# Seating plane of a package with one oversized ball

Four balls at the corners of a square are the smallest useful model of a ball grid package on uneven balls. Three balls offer a single triangle, so there is nothing to maximise.

## Model and conventions

The package, the unmelted SnAgCu balls and the flat, horizontal substrate are rigid. Contacts are frictionless and do not adhere. The tilt is small and is kept to first order, so the horizontal ball positions stay fixed and the standoff $s(\mathbf r)$ of the package underside is an affine function of position.

Ball heights $h_i$ are measured from the underside to the ball tip:

| Ball | Position | Height |
|---|---|---|
| A (oversized) | $(a,a)$ | $h+\delta$ |
| B | $(-a,a)$ | $h$ |
| C | $(-a,-a)$ | $h$ |
| D | $(a,-a)$ | $h$ |

Here $\delta>0$. The resultant load $F$, weight included, points down through $\mathbf c=(x,y)$ inside the square. The package seats where the energy $F\,s(\mathbf c)$ is lowest, subject to $s(\mathbf r_i)\ge h_i$ at every ball.

## Direct solution

Take $y\le x$. Then $\mathbf c$ lies in triangle ACD, with weights

$$\lambda_A=\frac{a+y}{2a},\qquad \lambda_C=\frac{a-x}{2a},\qquad \lambda_D=\frac{x-y}{2a}.$$

They are non-negative, sum to 1 and satisfy $\sum_i\lambda_i\mathbf r_i=\mathbf c$. Since $s$ is affine,

$$s(\mathbf c)=\sum_i\lambda_i s(\mathbf r_i)\ \ge\ \sum_i\lambda_i h_i=h+\delta\,\frac{a+y}{2a}.$$

The plane $s(x',y')=h+\delta(a+y')/(2a)$ reaches this bound. It touches A, C and D and clears B by $\delta$, so it is allowed. Reflection in the diagonal AC covers $x\le y$, and together

$$\boxed{s(\mathbf c)=h+\delta\,\frac{a+\min(x,y)}{2a}}$$

On the diagonal $x=y$ both planes give the same minimum: the standoff at $\mathbf c$ is fixed, but the tilt is not.

## Comparison with the general statement

**Theorem.** For non-collinear balls and $\mathbf c$ in their convex hull, $s(\mathbf c)$ is the maximum, over all ball triangles containing $\mathbf c$, of the linearly interpolated ball height.

*Proof.* The inequality above holds for any such weights, so every triangle gives a lower bound. The best bound is the dual linear programme: maximise $\sum_i\lambda_i h_i$ with $\lambda_i\ge0$, $\sum_i\lambda_i=1$ and $\sum_i\lambda_i\mathbf r_i=\mathbf c$. Both programmes are feasible, so their optima are equal. An optimal basic solution has at most three non-zero weights, on affinely independent balls. Adding balls of zero weight where needed completes a triangle. ∎

In the model with $y\le x$, the competitors of ACD are:

- **ABD**, if $x+y\ge0$: height $h+\delta(x+y)/(2a)$, lower than ACD by $\delta(a-x)/(2a)\ge0$.
- **BCD**, if $x+y\le0$: height $h$, lower by $\delta(a+y)/(2a)\ge0$.
- **ABC**, if $x=y$: the same height as ACD.

The maximum is therefore the boxed result.

## Numbers

Choose $a$ = 5 mm, $h$ = 400 µm, $\delta$ = 40 µm, $F$ = 2 N and $\mathbf c$ = (2, −1) mm. Two triangles contain $\mathbf c$:

| Triangle | Interpolated height (µm) |
|---|---|
| ACD | 416 |
| ABD | 404 |

The package stands off by 416 µm at the load point. Force and moment balance give the reactions $F\lambda_i$: 0.800 N at A, 0.600 N at C and 0.600 N at D. Ball B carries no load and hangs 40 µm above the substrate.

The maximisation over ball triangles containing $\mathbf c$ is plotted against the load position $x$, with $y$ = −1 mm, $a$ = 5 mm, $h$ = 400 µm and $\delta$ = 40 µm held fixed. The standoff, given by the upper curve, rises until $x=y$, where the seating triangle changes from ABC to ACD, and then stays constant. The competitors BCD and ABD lie lower throughout the interior and reach the standoff only at the edges of the square.

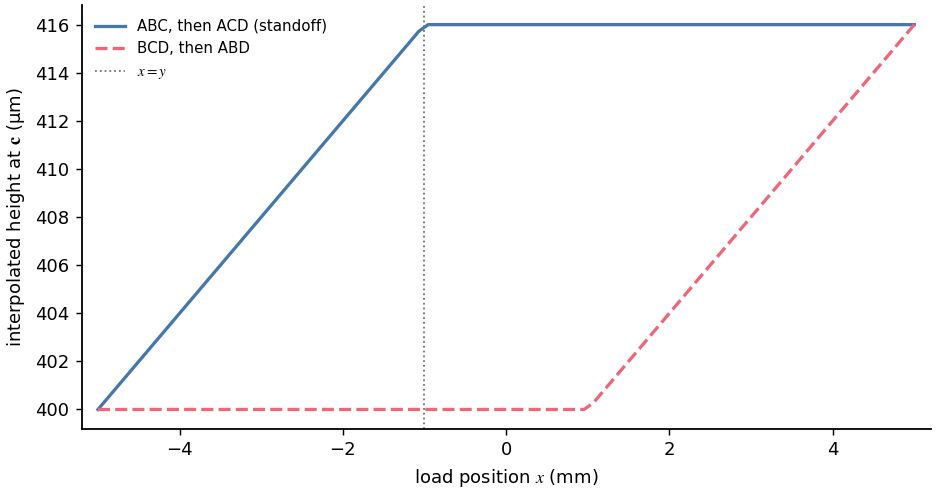

